# Identify a power of the interelectronic distance from its partial waves

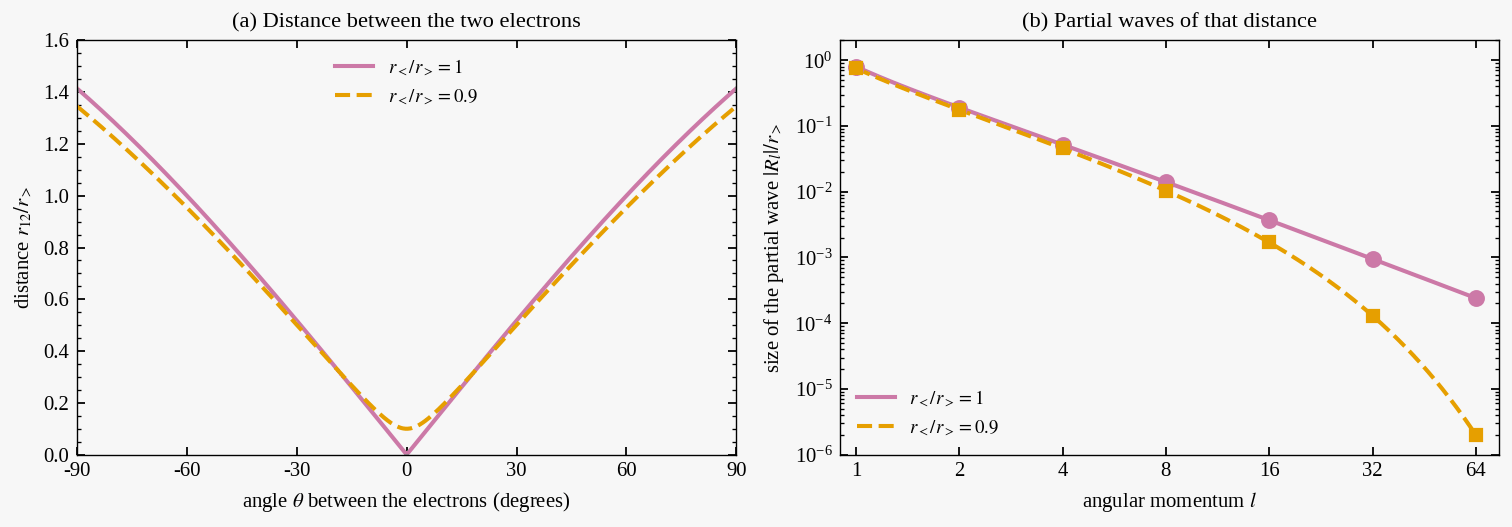

Cover panel (a), and in panel (b) the title, the legend and the label of the vertical axis. Two electrons sit at distances $r_<\le r_>$ from a nucleus, with an angle $\theta$ between their position vectors. Some power $p$ of their separation, $r_{12}^{\,p}$, has been expanded at fixed radii in Legendre polynomials $P_l(\cos\theta)$. The markers show the magnitudes of the coefficients, in units of $r_>^{\,p}$. This is exact geometry; no wave function enters.

**The task**

1. Which power was expanded: $r_{12}^{-1}$, $r_{12}$, $r_{12}^2$ or $r_{12}^3$?
2. One curve belongs to equal radii. Which one, and what is $t=r_</r_>$ for the other?
3. Could you have answered question 2 from the markers up to $l=4$?

**The line of reasoning**

*The power.* Start with the pink circles, which settle onto a straight line. Over the last doubling, from $l=32$ to $l=64$, they fall from about $9.5\times10^{-4}$ to $2.4\times10^{-4}$. That is a factor of 4, so the coefficients go as $l^{-2}$.

To turn the slope into a power, take equal radii, where $r_{12}^{\,p}\propto\theta^{\,p}$ near $\theta=0$. The polynomial $P_l$ resolves angles of order $1/l$. The singular point therefore contributes $\int\theta^{\,p}\,\theta\,d\theta\sim l^{-p-2}$ to the projection, and the normalisation $(2l+1)/2$ gives back one power of $l$. The coefficients go as $l^{-(p+1)}$ for odd $p$:

- $r_{12}^{-1}$ would give a horizontal line;
- $r_{12}$ gives slope $-2$;
- $r_{12}^3$ gives slope $-4$.

The rule fails for even positive $p$, where there is no singularity to detect. By the law of cosines, $r_{12}^2$ is linear in $\cos\theta$, so its expansion stops at $l=1$. The answer is $r_{12}$ itself.

*The radii.* An algebraic tail needs a singularity at a real angle, and $r_{12}$ has one only if the electrons can meet. Pink is therefore the equal-radii curve. The orange squares keep bending downwards, as they must when a factor $t^l$ with $t<1$ takes over.

That bend gives $t$. The coefficient of $r_{12}$ has magnitude

$$\frac{|R_l|}{r_>}=t^l\left[\frac{1}{2l-1}-\frac{t^2}{2l+3}\right].$$

At $t=1$ the two terms in the bracket nearly cancel and leave $l^{-2}$; well away from $t=1$ the bracket falls only as $l^{-1}$. Doubling a large $l$ therefore reduces the bracket by a factor between 2 and 4. From $l=32$ to $l=64$ the squares drop from about $1.3\times10^{-4}$ to $2.0\times10^{-6}$, a factor of 65. Hence

$$\frac{65}{4}<t^{-32}<\frac{65}{2},\qquad 0.897<t<0.917.$$

Now uncover panel (a). At $\theta=0$ the separation is $r_>-r_<$, so the height of the dashed minimum is $1-t$. It reads 0.10, which gives $t=0.90$, inside the bracket. The solid curve comes down to a point at zero, the kink that produced the straight line in (b).

*The low waves.* The answer to question 3 is no, if slope is the only evidence. Between $l=1$ and $l=4$ the orange squares fall from about 0.75 to 0.045, a factor of nearly 17, where an exact $l^{-2}$ law would give 16. A function with a rounded minimum thus imitates the power law of a kink. The formula shows how long this can last: $t^l$ has dropped to $1/e$ only at $l=1/|\ln t|$, which is about 9.5 for $t=0.9$. Around there the two curves visibly part.

The imitation has a counterpart in panel (a). The dashed curve is rounded only within roughly $0.1$ rad, or 6°, of $\theta=0$, and a wave of low $l$ cannot resolve so small an angle. To such a wave, electrons whose radii differ by 10 per cent look almost as if they could collide. The closer the radii, the higher the $l$ needed to find out that they cannot.